# Absorption grading for uniform deposited energy

## Result

A film occupies the depths $0\le z\le h$, measured downward from its top surface. Light enters from above with irradiance $I_0$ and is nowhere reflected. The absorption coefficient $a(z)$ is positive and continuous on $[0,h]$, with the top value $a_0=a(0)$. The absorbed energy per volume is the same at every depth if and only if

$$
a(z)=\frac{a_0}{1-a_0z},\qquad 0\le z\le h. \tag{1}
$$

Such a profile exists if and only if

$$
h<\frac{1}{a_0}. \tag{2}
$$

The film then absorbs the fraction

$$
A=a_0h \tag{3}
$$

of the incident energy and transmits the fraction $1-a_0h$ into the substrate. If the incident energy per area is $F$, the absorbed energy per volume is

$$
w=a_0F=\frac{AF}{h}. \tag{4}
$$

## Premises and conventions

1. The film is laterally uniform and the light falls on it at normal incidence. Reflection at the top surface, inside the film and at the substrate is absent, as is scattering. All radiant energy therefore travels downward, and one function $I(z)$, the power per area crossing depth $z$, describes it, with $I(0)=I_0$.
2. Absorption is linear in the irradiance. The coefficient $a(z)$ refers to energy and to the natural exponential, so that

$$
\frac{dI}{dz}=-a(z)\,I(z). \tag{5}
$$

3. The coefficient does not change during the exposure.
4. Energy is counted at the depth where the light is absorbed. Transport of energy by electrons after absorption is not part of the model.

## Proof

**Absorbed power per volume.** Consider a slab of unit area between $z$ and $z+dz$. The power $I(z)$ enters it and $I(z+dz)$ leaves it. By conservation of energy the difference is absorbed. Division by the volume $dz$ and use of (5) give the absorbed power per volume,

$$
p(z)=-\frac{dI}{dz}=a(z)\,I(z). \tag{6}
$$

Because $a$ is constant in time, $I(z)/I_0$ is also constant in time. Integrating $p$ over the exposure therefore multiplies $p(z)/I_0$ by $F$:

$$
w(z)=\frac{p(z)}{I_0}\,F. \tag{7}
$$

Thus $w$ is independent of depth exactly when $p$ is.

**The profile is necessary.** Suppose that $p$ is independent of depth. Its value can be read off at the top surface, where $p(0)=a_0I_0$. Equation (6) becomes

$$
\frac{dI}{dz}=-a_0I_0 .
$$

The right-hand side is a constant, and integration from the top surface gives a linear fall of the irradiance,

$$
I(z)=I_0\,(1-a_0z). \tag{8}
$$

The general solution of (5) is

$$
I(z)=I_0\exp\!\left(-\int_0^z a(s)\,ds\right). \tag{9}
$$

Since $a$ is continuous on the closed interval $[0,h]$, the integral is finite and $I(z)$ is positive down to $z=h$. Applied to (8) at $z=h$, this requires $1-a_0h>0$, which is (2). Division by $I(z)$ is then permitted at every depth, and

$$
a(z)=\frac{p(z)}{I(z)}=\frac{a_0I_0}{I_0(1-a_0z)}=\frac{a_0}{1-a_0z},
$$

which is (1).

**The profile is sufficient.** Conversely, let $a_0h<1$ and let $a$ be given by (1). It is positive and continuous on $[0,h]$. Its integral is

$$
\int_0^z\frac{a_0\,ds}{1-a_0s}=-\ln(1-a_0z). \tag{10}
$$

Insertion in (9) returns $I(z)=I_0(1-a_0z)$, and the product with (1) is

$$
p(z)=\frac{a_0}{1-a_0z}\,I_0(1-a_0z)=a_0I_0
$$

at every depth.

**Absorbed fraction and energy.** The power per area absorbed in the whole film is $I_0-I(h)=a_0hI_0$. Division by $I_0$ gives (3). With $p=a_0I_0$, equation (7) gives $w=a_0F$, and $a_0=A/h$ gives the second form of (4). This completes the proof.

## Consequences for the film design

**Local criterion.** For a differentiable profile, the product rule and (5) give

$$
\frac{dp}{dz}=\frac{da}{dz}I+a\frac{dI}{dz}=\left(\frac{da}{dz}-a^2\right)I. \tag{11}
$$

The deposited energy falls with depth where $da/dz<a^2$ and rises where $da/dz>a^2$. Uniformity demands $da/dz=a^2$, or equivalently $d(1/a)/dz=-1$. Hence

$$
\frac1{a(z)}=\frac1{a_0}-z. \tag{12}
$$

The local absorption length $1/a$ shortens by exactly the depth traversed.

**Bounded coefficient.** If the available materials reach at most the coefficient $a_{\max}>a_0$, then $a(h)\le a_{\max}$ and (12) give

$$
h\le\frac1{a_0}-\frac1{a_{\max}},\qquad A=a_0h\le1-\frac{a_0}{a_{\max}}. \tag{13}
$$

**Order of deposition.** Vapour deposition builds the film upward from the substrate. At height $y=h-z$ above the substrate the required coefficient is

$$
a=\frac{a_0}{1-a_0(h-y)} .
$$

It decreases as $y$ increases, so the most strongly absorbing material is deposited first.

**Weak grading.** Let $u=a_0z$. For $u<1$ the geometric series gives

$$
\frac{a}{a_0}=\frac1{1-u}=1+u+u^2+\cdots .
$$

Truncation after the linear term defines the ramp $a_{\mathrm{lin}}=a_0(1+a_0z)$. Its integral from the surface is $u+u^2/2$, so by (6) and (9) its deposited energy, relative to the top surface, is

$$
\frac{p_{\mathrm{lin}}(z)}{p_{\mathrm{lin}}(0)}=(1+u)\,e^{-u-u^2/2}. \tag{14}
$$

The logarithm of this expression is

$$
\left(u-\frac{u^2}{2}+\cdots\right)-u-\frac{u^2}{2}=-u^2+\cdots,
$$

and therefore

$$
\frac{p_{\mathrm{lin}}(z)}{p_{\mathrm{lin}}(0)}=1-u^2+O(u^3).
$$

An ungraded film with $a=a_0$ has the ratio $e^{-u}=1-u+O(u^2)$. The linear ramp thus removes the first-order fall and leaves a second-order one. The derivative of the logarithm of (14) with respect to $u$ is

$$
\frac1{1+u}-(1+u)=-\frac{u(2+u)}{1+u},
$$

which is negative for $u>0$. The lowest deposited energy in the ramped film is therefore at the substrate.

**Sublayers of constant composition.** Let the film consist of $N$ sublayers of equal thickness $d=h/N$, numbered $j=1,\dots,N$ from the top. Each has a constant coefficient $a_j$. Here $a_0$ denotes the prescribed level: the absorbed power per volume, averaged over each sublayer, is to be $a_0I_0$. If $I_j$ is the irradiance at the lower face of sublayer $j$, this condition reads

$$
I_{j-1}-I_j=a_0d\,I_0 .
$$

Summation from the top gives $I_j=I_0(1-ja_0d)$. Within a sublayer (5) gives $I_j=I_{j-1}e^{-a_jd}$, so that

$$
a_j=\frac1d\ln\frac{1-(j-1)a_0d}{1-ja_0d}. \tag{15}
$$

By (10) this is the mean of the continuous profile (1) over the sublayer. Between its upper and lower faces the deposited energy falls by the factor

$$
\frac{I_j}{I_{j-1}}=1-\frac{a_0d}{1-(j-1)a_0d}. \tag{16}
$$

The subtracted term grows with $j$, so the fall within a sublayer is largest in the one next to the substrate.

## Numerical illustration

A model metal-oxide resist film has an assumed top coefficient $a_0$ of 5 µm⁻¹ and a thickness of 20 nm. It receives 30 mJ/cm² at a wavelength of 13.5 nm.

The limit (2) is $1/a_0$ = 200 nm, and the film is thinner than this. The parameter of the grading is $a_0h$ = 0.100. By (3) the film absorbs 10 % of the incident energy. By (1) the coefficient must rise from its top value to 5.556 µm⁻¹ at the substrate.

Equation (4) gives the energy deposited at every depth, 1500 J/cm³. Division by the photon energy $h_{\mathrm P}c/\lambda$, where $h_{\mathrm P}$ is Planck's constant, $c$ the speed of light and $\lambda$ the vacuum wavelength, gives a mean of 0.102 absorbed photons per nm³.

For a division into four sublayers, (15) and (1) give the following design:

| Sublayer $j$ | Depth of lower face (nm) | $a_j$ (µm⁻¹) | Continuous $a$ at lower face (µm⁻¹) | $I_j/I_0$ |
|---|---|---|---|---|
| 1 | 5.0 | 5.064 | 5.128 | 0.9750 |
| 2 | 10.0 | 5.195 | 5.263 | 0.9500 |
| 3 | 15.0 | 5.334 | 5.405 | 0.9250 |
| 4 | 20.0 | 5.480 | 5.556 | 0.9000 |

The fall of the deposited energy from the top surface to the substrate compares as follows:

- Ungraded film with $a=a_0$: 9.52 %.
- Linear ramp $a_0(1+a_0z)$: 0.964 %.
- Continuous profile (1): zero.

In the four-layer film the deposited energy falls by 2.70 % between the faces of the lowest sublayer, while the averages over the four sublayers are equal.

The deposited energy $w(z)$, relative to its value at the top surface, is plotted against depth for the ungraded film, the linear ramp and the continuous profile (1), all with $a_0$ = 5 µm⁻¹ and $h$ = 20 nm. The profile (1) gives a horizontal line, whereas the ungraded film falls steadily from the surface. The ramp starts out along the horizontal line and departs from it slowly, with its largest deficit at the substrate.

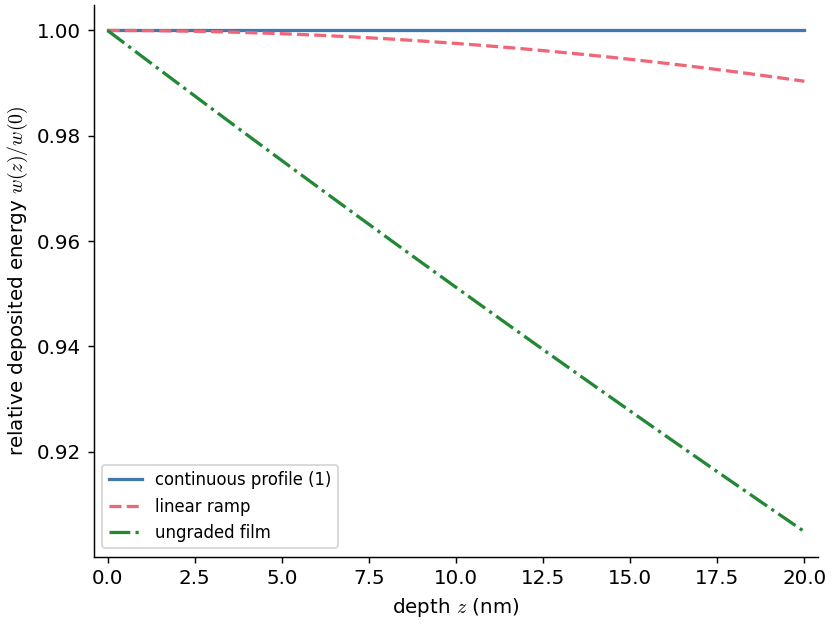

